# Closed current-voltage law of a quantum-point-contact filament

A filament in a $\mathrm{CeO_2}$ memory cell is modelled as $N$ equal, parallel, one-dimensional channels, each interrupted by one parabolic energy barrier. The goal is the current $I$ as a closed function of the voltage $V$ at zero temperature. Cover the text below each **Predict** prompt and answer before reading on.

## 1. Premises and conventions

**Signs.** The elementary charge is $q>0$, so an electron carries $-q$. The voltage $V$ is the electric potential of the right reservoir minus that of the left one. For $V>0$ the net electron flow runs from left to right. The current $I$ is counted positive from right to left, hence $I>0$ for $V>0$.

**Energies.** At $V=0$ both reservoirs have the same Fermi level, which is the zero of energy. The barrier top lies at $P$. Under bias, energies are measured in a frame in which the top stays at $P$.

**Premises.**

1. Electrons cross the filament coherently and elastically, without interacting with each other and without changing channel.
2. Each reservoir absorbs every electron that reaches it and fills the states that leave it according to its own Fermi function.
3. Each channel has two spin states, and all $N$ channels have the same barrier.
4. A fraction $b$ of the voltage drops between the left reservoir and the barrier top, and the fraction $1-b$ between the top and the right reservoir, with $0\le b\le 1$.
5. The bias changes neither the height $P$ nor the curvature of the barrier. Its transmission is that of a full inverted parabola.
6. The temperature is zero, and both leads have propagating states at all energies between the two Fermi levels.

**Predict:** where do the two Fermi levels lie under bias?

Premise 4 raises the left level by $bqV$ relative to the barrier top and lowers the right level by $(1-b)qV$:

$$\mu_L=bqV,\qquad \mu_R=-(1-b)qV. \tag{1}$$

Their difference is $\mu_L-\mu_R=qV$, as the definition of $V$ requires.

## 2. Transmission of one barrier

Let $m$ be the effective mass and let the barrier be

$$U(x)=P-\tfrac12 m\omega^2x^2 .$$

For an inverted parabola, Kemble's formula gives the transmission probability

$$T(E)=\frac{1}{1+e^{2K(E)}},\qquad K(E)=\frac1\hbar\int_{-x_E}^{x_E}\sqrt{2m\,[U(x)-E]}\;dx ,$$

where $E<P$ and $\pm x_E$ are the turning points, $x_E^2=2(P-E)/(m\omega^2)$. For $E\ge P$ the function $K$ is continued analytically.

**Predict:** how does $K$ depend on $P-E$: as a square root, linearly, or as a square?

Since $U(x)-E=\tfrac12m\omega^2(x_E^2-x^2)$, the integrand is $m\omega\sqrt{x_E^2-x^2}$. The integral of the root is the area of a half disc, $\pi x_E^2/2$. Therefore

$$K(E)=\frac{m\omega}{\hbar}\,\frac{\pi x_E^2}{2}=\frac{\pi(P-E)}{\hbar\omega}.$$

The dependence is linear, so the continuation to $E\ge P$ is the same expression, and

$$T(E)=\frac{1}{1+e^{-a(E-P)}},\qquad a=\frac{2\pi}{\hbar\omega}. \tag{2}$$

The parameter $a$ is an inverse energy. At the barrier top $T=\tfrac12$.

For $P>0$, $a$ can be expressed through the barrier width $t$ at $E=0$. The condition $U(\pm t/2)=0$ gives $P=m\omega^2t^2/8$, so $\omega=\sqrt{8P/m}/t$ and

$$a=\frac{\pi t}{\hbar}\sqrt{\frac{m}{2P}}. \tag{3}$$

## 3. From transmission to current

Consider the electrons that the left reservoir sends into one channel. Per unit length and per spin, an interval $dk$ holds $dk/2\pi$ states. They move with velocity $v=\hbar^{-1}dE/dk$, are occupied with probability $f_L(E)$, and pass the barrier with probability $T(E)$.

**Predict:** which factor remains when the integral over $k$ becomes one over $E$?

The velocity cancels the density of states:

$$2q\int \frac{dk}{2\pi}\,v\,T f_L=2q\int\frac{dE}{2\pi\hbar}\,T f_L=\frac{2q}{h}\int T(E)f_L(E)\,dE .$$

The right reservoir sends an opposite stream with $f_R$ in place of $f_L$. Its transmission probability is the same: flux conservation makes the $2\times2$ scattering matrix of a channel unitary, and equal norms of its rows and columns force equal transmission in both directions. Subtracting the streams and adding $N$ equal channels gives the Landauer formula

$$I=\frac{2q}{h}N\int T(E)\,[f_L(E)-f_R(E)]\,dE .$$

**Predict:** which energies contribute at zero temperature?

Each Fermi function is a step, equal to 1 below its Fermi level and 0 above. For $V>0$ the difference $f_L-f_R$ is 1 between $\mu_R$ and $\mu_L$ and 0 elsewhere. With (1),

$$I=\frac{2q}{h}N\int_{-(1-b)qV}^{\,bqV}T(E)\,dE. \tag{4}$$

For $V<0$ the difference is $-1$ between the levels, and the reversed order of the limits supplies this sign. Equation (4) therefore holds for both polarities.

## 4. The integral in closed form

**Predict:** find a function whose derivative is $T(E)$. Hint: multiply numerator and denominator of (2) by $e^{a(E-P)}$.

The hint gives

$$T(E)=\frac{e^{a(E-P)}}{1+e^{a(E-P)}}=\frac{d}{dE}\left\{\frac1a\ln\!\left[1+e^{a(E-P)}\right]\right\}.$$

Inserting the limits of (4),

$$I=\frac{2q}{h}\,\frac{N}{a}\,\ln\frac{1+e^{a(bqV-P)}}{1+e^{-a[(1-b)qV+P]}}. \tag{5}$$

Now take the exponential out of each sum:

$$1+e^{a(bqV-P)}=e^{a(bqV-P)}\left[1+e^{a(P-bqV)}\right],$$

$$1+e^{-a[(1-b)qV+P]}=e^{-a[(1-b)qV+P]}\left[1+e^{a[P+(1-b)qV]}\right].$$

**Predict:** what is the ratio of the two prefactors?

Its exponent is $a(bqV-P)+a[(1-b)qV+P]=aqV$. The barrier height and the split both cancel, and the logarithm of the ratio contributes $qV$ after division by $a$. The result is

$$\boxed{\,I=\frac{2q}{h}N\left\{qV+\frac1a\ln\frac{1+e^{a(P-bqV)}}{1+e^{a[P+(1-b)qV]}}\right\}\,} \tag{6}$$

As a check, let $P\to-\infty$, which removes the barrier. Both exponentials vanish, the logarithm tends to zero, and $I\to N(2q^2/h)V$: each channel contributes one conductance quantum $G_0=2q^2/h$.

## 5. The symmetric split

Set $b=\tfrac12$ and abbreviate $u=aqV/2$ and $X=e^{aP}$. Equation (5) becomes

$$I=\frac{2q}{h}\frac Na\ln\frac{X+e^{u}}{X+e^{-u}} .$$

**Predict:** what happens to the current when $V$ changes sign?

The numerator and denominator change places, so $I(-V)=-I(V)$. The identity $\ln R=2\,\mathrm{artanh}\frac{R-1}{R+1}$ makes this visible:

$$I=\frac{4q}{h}\frac Na\,\mathrm{artanh}\,\frac{\sinh u}{X+\cosh u}. \tag{7}$$

For small $V$, both $\sinh u$ and the inverse hyperbolic tangent may be replaced by their arguments, and $\cosh u$ by 1. This gives the linear law

$$I\simeq \frac{NG_0V}{1+e^{aP}}=NG_0\,T(0)\,V. \tag{8}$$

**Predict:** for $P>0$, does the current at finite positive voltage lie above or below this line?

Differentiate (4) with respect to $V$ at $b=\tfrac12$. Each limit contributes half of its transmission:

$$\frac{dI}{dV}=\frac{NG_0}{2}\left[T\!\left(\tfrac{qV}{2}\right)+T\!\left(-\tfrac{qV}{2}\right)\right]=NG_0\,\frac{1+X\cosh u}{1+2X\cosh u+X^2}. \tag{9}$$

Write $c=\cosh u$. The derivative of the last fraction with respect to $c$ is

$$\frac{X(X^2-1)}{(1+2Xc+X^2)^2},$$

which is positive for $X>1$, that is, for $P>0$. As $V$ grows from zero, $c$ grows from 1, so the slope rises from $NG_0T(0)$ towards $NG_0/2$. The current therefore lies above the line (8) for every $V>0$.

The limiting slope is half of $NG_0$ because one Fermi level then lies far above the barrier top, where $T\to1$, and the other far below it, where $T\to0$. The intercept follows from (6), rewritten as

$$I=\frac{2q}{h}N\left\{\frac{qV}{2}-P+\frac1a\ln\frac{1+e^{a(P-qV/2)}}{1+e^{-a(P+qV/2)}}\right\}.$$

The logarithm vanishes as $V\to\infty$, which leaves $I\to(2q/h)N(qV/2-P)$.

## 6. Numerical illustration: a $\mathrm{CeO_2}$ filament

Take a model filament with an assumed number of 5 equal channels and a symmetric split, $b=\tfrac12$, at $V=$ 0.4 V. The width $t$ is assumed to be 2 lattice constants of fluorite $\mathrm{CeO_2}$, with the compiled value 5.411 Å (Stimac 2024). The barrier height is assumed to be $P=$ 0.5 eV, and the effective mass is assumed to be 1 free-electron mass. The current below is thus a result of the model.

**Predict:** do the two Fermi levels lie above or below the barrier top?

By (1) they lie at 0.200 eV and −0.200 eV, both below $P$. All the current in this example is carried by tunnelling.

**Step 1: the barrier parameter.** The width is $t=$ 1.08 nm. Equation (3) gives $a=$ 12.3 eV⁻¹, so $aP=$ 6.16. The transmission at the equilibrium Fermi level is $T(0)=$ 0.00211.

**Step 2: the brace in (6).** Its two terms are

| Term | Value in meV |
|---|---|
| $qV$ | 400.00 |
| $\frac1a\ln[\dots]$ | -398.02 |
| Sum | 1.98 |

The sum is the integral of $T$ over the energy window. Dividing it by $qV$ gives the mean transmission in the window, 0.00495.

**Step 3: the current.** With $G_0=$ 77.5 µS, multiplying the sum by $2qN/h$ gives

$I=$ 0.766 µA.

**Predict:** by what kind of factor should this differ from the linear law (8)?

Section 5 requires a factor above 1, since $P>0$ and $V>0$. The linear law gives 0.327 µA, and the ratio of the full current to it is 2.34. Reversing the voltage reverses the sign of the current and keeps its magnitude, as (7) shows for the symmetric split.

The plot below compares the full current (6) with the linear law (8) as the voltage varies, with $N=$ 5, $P=$ 0.5 eV, $t=$ 1.08 nm, $b=\tfrac12$ and the same effective mass held fixed. The two curves merge at small voltage, and the full current then climbs far above the linear law. The vertical line at 1 V marks where the left Fermi level reaches the barrier top; beyond it the full curve becomes less steep on these logarithmic axes.

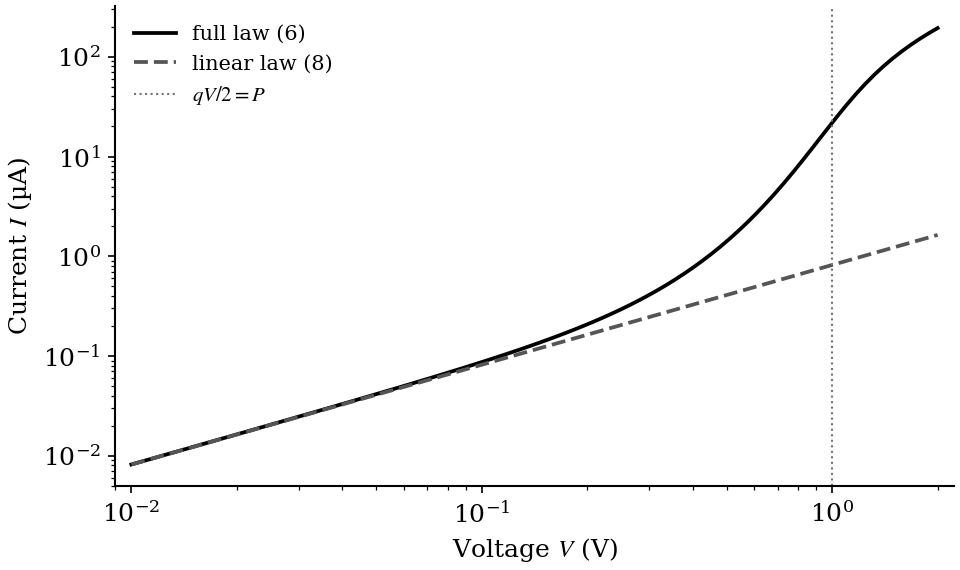

